Dear colleague,

displacing a number state of your resonator mode gives a photon-number distribution that splits into lobes. Below I derive its amplitudes, mean, variance and number of lobes, then put in numbers for states up to ten photons.

## Premises and conventions

The mode has operators with $[a,a^\dagger]=1$ and orthonormal number states $|n\rangle$, $n=0,1,2,\dots$, which form a complete basis:

$$a|n\rangle=\sqrt n\,|n-1\rangle,\qquad a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle .$$

The displacement operator is

$$D(\alpha)=e^{G},\qquad G=\alpha a^\dagger-\alpha^*a,\qquad \alpha=r e^{i\theta},\quad x=|\alpha|^2=r^2 .$$

On a vector with components up to $|N\rangle$, $G$ increases the norm by at most the factor $2r\sqrt{N+1}$. Hence $\|G^k|n\rangle\|\le(2r)^k\sqrt{(n+k)!/n!}$, and the exponential series $\sum_k s^kG^k|n\rangle/k!$ converges for every real $s$. Since $G$ is antisymmetric, Nelson's analytic-vector theorem makes the closure of $iG$ self-adjoint. So $D(\alpha)$ is unitary, and $D(\alpha)^\dagger=D(-\alpha)$.

The associated Laguerre polynomials are taken in the convention

$$L_n^{(p)}(x)=\sum_{j=0}^{n}\binom{n+p}{n-j}\frac{(-x)^j}{j!}. \tag{1}$$

## Step 1: separate creation from annihilation

I claim that, on number states,

$$D(\alpha)=e^{-x/2}\,e^{\alpha a^\dagger}e^{-\alpha^*a}. \tag{2}$$

To prove it, define

$$\phi(s)=e^{-s^2x/2}\,e^{s\alpha a^\dagger}e^{-s\alpha^*a}|n\rangle .$$

The right-hand exponential gives a finite sum, because $a^{k}|n\rangle=0$ for $k>n$. The left-hand one then gives components on $|k+j\rangle$ of size $(sr)^j\sqrt{(k+j)!/k!}/j!$ for $s\ge0$. The ratio of successive components tends to zero, so $a$, $a^\dagger$ and $d/ds$ may be applied term by term.

From $[a,(a^\dagger)^j]=j(a^\dagger)^{j-1}$, summed over the exponential series,

$$a\,e^{s\alpha a^\dagger}=e^{s\alpha a^\dagger}(a+s\alpha),\qquad\text{hence}\qquad e^{s\alpha a^\dagger}a=(a-s\alpha)e^{s\alpha a^\dagger}. \tag{3}$$

Differentiating the three factors of $\phi$ and using (3) in the second term,

$$\frac{d\phi}{ds}=\alpha a^\dagger\phi-\alpha^*(a-s\alpha)\phi-sx\,\phi=G\phi ,$$

since $\alpha^*\alpha=x$. The vector $e^{sG}|n\rangle$ obeys the same equation and has the same value $|n\rangle$ at $s=0$. Their difference $\delta(s)$ satisfies

$$\frac{d}{ds}\|\delta\|^2=2\,\mathrm{Re}\,\langle\delta|G\delta\rangle=0,$$

because $G$ is antisymmetric. As $\delta(0)=0$, the two vectors agree for all $s\ge0$, and $s=1$ gives (2).

## Step 2: the finite sum

Repeated use of the ladder relations gives

$$e^{-\alpha^*a}|n\rangle=\sum_{k=0}^{n}\frac{(-\alpha^*)^{n-k}}{(n-k)!}\sqrt{\frac{n!}{k!}}\;|k\rangle,$$

$$\langle m|e^{\alpha a^\dagger}=\sum_{k=0}^{m}\frac{\alpha^{m-k}}{(m-k)!}\sqrt{\frac{m!}{k!}}\;\langle k| .$$

Orthonormality keeps the terms with equal $k$ in the product:

$$\langle m|D(\alpha)|n\rangle=e^{-x/2}\sum_{k=0}^{\min(m,n)}\frac{\sqrt{m!\,n!}}{k!\,(m-k)!\,(n-k)!}\,\alpha^{m-k}(-\alpha^*)^{n-k}. \tag{4}$$

## Step 3: recognise the Laguerre polynomial

Let $m\ge n$ and put $j=n-k$. The powers become

$$\alpha^{m-n+j}(-\alpha^*)^j=\alpha^{m-n}(-x)^j,$$

and the factorials become

$$\frac{\sqrt{m!\,n!}}{(n-j)!\,(m-n+j)!\,j!}=\sqrt{\frac{n!}{m!}}\binom{m}{n-j}\frac1{j!}.$$

With $p=m-n$ the remaining sum is (1), so

$$\boxed{\;\langle m|D(\alpha)|n\rangle=\sqrt{\frac{n!}{m!}}\;\alpha^{m-n}e^{-|\alpha|^2/2}L_n^{(m-n)}(|\alpha|^2),\qquad m\ge n\;} \tag{5}$$

For $m<n$, use $\langle m|D(\alpha)|n\rangle=\langle n|D(-\alpha)|m\rangle^*$ and apply (5) to the right-hand side:

$$\langle m|D(\alpha)|n\rangle=\sqrt{\frac{m!}{n!}}\;(-\alpha^*)^{n-m}e^{-|\alpha|^2/2}L_m^{(n-m)}(|\alpha|^2),\qquad m<n. \tag{6}$$

The probability of counting $m$ photons in the displaced state $D(\alpha)|n\rangle$ is $P_n(m)=|\langle m|D(\alpha)|n\rangle|^2$. By (5) and (6) it is independent of the phase $\theta$ and unchanged when $m$ and $n$ are exchanged. In particular, the probability of finding the original photon number is $P_n(n)=e^{-x}[L_n(x)]^2$, with $L_n=L_n^{(0)}$.

## Step 4: mean and variance

Setting $s=1$ in (3) and using (2) gives $aD=D(a+\alpha)$, where I write $D$ for $D(\alpha)$. The same relation for $D(-\alpha)$ reads $aD(-\alpha)=D(-\alpha)(a-\alpha)$. Its adjoint is $Da^\dagger=(a^\dagger-\alpha^*)D$, or $a^\dagger D=D(a^\dagger+\alpha^*)$. With $N=a^\dagger a$, the two relations together yield

$$ND|n\rangle=D(a^\dagger+\alpha^*)(a+\alpha)|n\rangle$$

$$\phantom{ND|n\rangle}=D\left[(n+x)|n\rangle+\alpha\sqrt{n+1}\,|n+1\rangle+\alpha^*\sqrt n\,|n-1\rangle\right]. \tag{7}$$

Taking the overlap with $D|n\rangle$ and using unitarity, the mean is

$$\langle N\rangle=n+|\alpha|^2 .$$

The squared norm of (7) is the second moment:

$$\langle N^2\rangle=(n+x)^2+x(n+1)+xn .$$

Subtracting the square of the mean leaves

$$\mathrm{Var}\,N=(2n+1)|\alpha|^2 . \tag{8}$$

For $n=0$ the variance equals the mean. At the same displacement, the standard deviation for a state starting from $n$ photons is larger than this by the factor $\sqrt{2n+1}$.

## Step 5: count the oscillations

Take $\alpha\ne0$ and strip off the phase by defining the real amplitude

$$d_n(m)=e^{-i(m-n)\theta}\langle m|D(\alpha)|n\rangle,\qquad P_n(m)=d_n(m)^2 .$$

The rearrangement in Step 3 also works for $m<n$ if the sum runs over all $j$ from 0 to $n$, because $\binom{m}{n-j}$ vanishes when $n-j>m$. Therefore, for every $m\ge0$,

$$d_n(m)=\sqrt{w(m)}\;p_n(m),\qquad w(m)=\frac{e^{-x}x^m}{m!},$$

$$p_n(\mu)=\sqrt{\frac{n!}{x^n}}\sum_{j=0}^{n}\binom{\mu}{n-j}\frac{(-x)^j}{j!}. \tag{9}$$

Here $\binom{\mu}{q}=\mu(\mu-1)\cdots(\mu-q+1)/q!$, so $p_n$ is a polynomial of degree $n$ in $\mu$. It is the Laguerre factor read as a function of the photon number. Since $D$ is unitary, its columns are orthonormal. The phases depend on $m$ through a factor that cancels in the overlap of two columns, which leaves

$$\sum_{m=0}^{\infty}w(m)\,p_n(m)\,p_{n'}(m)=\delta_{nn'} . \tag{10}$$

The polynomials $p_0,\dots,p_{n-1}$ have degrees $0,\dots,n-1$ and span all polynomials of degree below $n$. Thus $p_n$ is orthogonal, with weight $w$, to every polynomial of lower degree.

Suppose that the sequence $p_n(0),p_n(1),p_n(2),\dots$, with any zeros skipped, changed sign $q<n$ times. Choose a non-integer $c_i$ within each sign-changing interval and form $T(\mu)=\prod_{i=1}^{q}(\mu-c_i)$, with $T=1$ if $q=0$. Then the products $p_n(m)T(m)$ that differ from zero all have the same sign. They cannot all vanish, since $p_n$ has at most $n$ roots. Their weighted sum is therefore nonzero, in contradiction with the orthogonality. So there are at least $n$ sign changes. Each requires a root of $p_n$ in its own interval, so there are at most $n$.

**The amplitude $d_n(m)$ thus changes sign exactly $n$ times as $m$ runs through the integers.** If $m!$ is replaced by $\Gamma(\mu+1)$, the interpolated probability $w(\mu)p_n(\mu)^2$ has $n$ zeros at $\mu>0$, which separate $n+1$ lobes.

How does the number of lobes grow with the initial photon number? The figure shows $w(\mu)p_n(\mu)^2$ for $n=0$, 1 and 2 at fixed $x=3.80$, the value used for the resonator below; at integer $\mu$ the curves give the counting probabilities. The single lobe for $n=0$ becomes two for $n=1$ and three for $n=2$, and between neighbouring lobes the interpolated probability falls to zero.

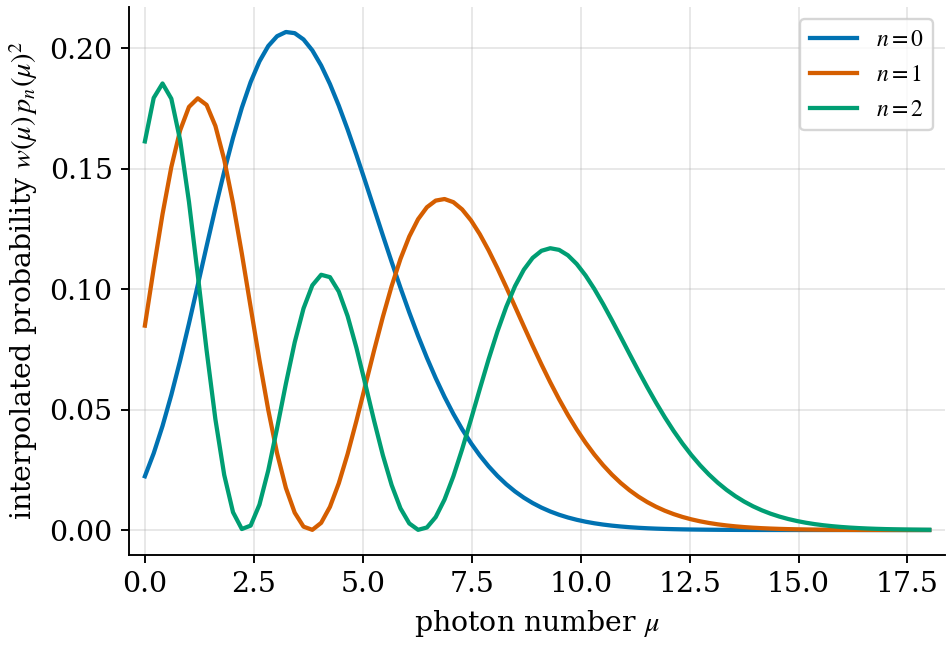

The positions of these zeros follow from (7). Its overlap with $\langle m|$, after division by the common phase, is

$$m\,d_n(m)=(n+x)d_n(m)+\sqrt{x(n+1)}\,d_{n+1}(m)+\sqrt{xn}\,d_{n-1}(m). \tag{11}$$

Division by $\sqrt{w(m)}$ gives the same relation for the $p_n$ at all integers $m\ge0$. A polynomial identity that holds at infinitely many points holds everywhere, so $m$ may be replaced by any real $\mu$. At a root of $p_n$, the relations for indices $0,\dots,n-1$ close among themselves. They state that $(p_0,\dots,p_{n-1})$ is an eigenvector, with eigenvalue $\mu$, of the symmetric tridiagonal $n\times n$ matrix

$$J_{kk}=k+x,\qquad J_{k,k+1}=J_{k+1,k}=\sqrt{x(k+1)},\qquad k=0,1,\dots \tag{12}$$

The vector is nonzero because $p_0=1$. The $n$ distinct roots are therefore the $n$ eigenvalues of $J$.

## Numbers for an aluminium resonator

As a model of your superconducting aluminium resonator, I take one lossless harmonic mode under a resonant classical drive of constant strength. In the frame rotating at the mode frequency, and in the rotating-wave approximation, the Hamiltonian during the pulse is

$$H=\hbar\Omega(a^\dagger+a),\qquad \Omega>0 .$$

After a time $\tau$ the evolution operator is

$$e^{-iH\tau/\hbar}=e^{-i\Omega\tau(a^\dagger+a)}=D(-i\Omega\tau),$$

so $|\alpha|=\Omega\tau$ and $\theta=-\pi/2$.

With an assumed drive strength $\Omega$ of 1.3 × 10⁷ s$^{-1}$ and a pulse of 150 ns, $|\alpha|$ is 1.95 and $x=|\alpha|^2$ is 3.803. The results below belong to this model. For each initial number state, the mean and standard deviation come from Step 4, and the probability of finding the original photon number comes from (5).

| $n$ | mean | standard deviation | $P_n(n)$ |
|---|---|---|---|
| 0 | 3.80 | 1.95 | 0.0223 |
| 1 | 4.80 | 3.38 | 0.175 |
| 2 | 5.80 | 4.36 | 0.00870 |
| 3 | 6.80 | 5.16 | 0.100 |
| 4 | 7.80 | 5.85 | 0.0335 |
| 5 | 8.80 | 6.47 | 0.00396 |
| 6 | 9.80 | 7.03 | 0.0519 |
| 7 | 10.8 | 7.55 | 0.0603 |
| 8 | 11.8 | 8.04 | 0.0208 |
| 9 | 12.8 | 8.50 | 4.56 × 10⁻⁵ |
| 10 | 13.8 | 8.94 | 0.0196 |

For the ten-photon state, the real amplitudes $d_{10}(m)$ are as follows. Their squares are the counting probabilities.

| $m$ | $d_{10}(m)$ | $m$ | $d_{10}(m)$ | $m$ | $d_{10}(m)$ |
|---|---|---|---|---|---|
| 0 | 0.0623 | 9 | 0.216 | 18 | −0.218 |
| 1 | −0.198 | 10 | 0.140 | 19 | −0.213 |
| 2 | 0.329 | 11 | −0.124 | 20 | −0.100 |
| 3 | −0.248 | 12 | −0.222 | 21 | 0.0529 |
| 4 | −0.0823 | 13 | −0.0644 | 22 | 0.184 |
| 5 | 0.263 | 14 | 0.154 | 23 | 0.259 |
| 6 | 0.00921 | 15 | 0.221 | 24 | 0.275 |
| 7 | −0.244 | 16 | 0.101 | 25 | 0.249 |
| 8 | −0.0441 | 17 | −0.0920 | 26 | 0.201 |

The probability left for $m>26$ is 0.039. Down the three pairs of columns, the amplitude changes sign ten times, as Step 5 requires. The eigenvalues of (12) with $n=10$ place the zeros of the interpolated distribution at

0.0219, 1.17, 2.54, 4.16, 6.02, 8.13, 10.5, 13.3, 16.5 and 20.7 photons.

These ten zeros separate the eleven lobes of the displaced ten-photon state.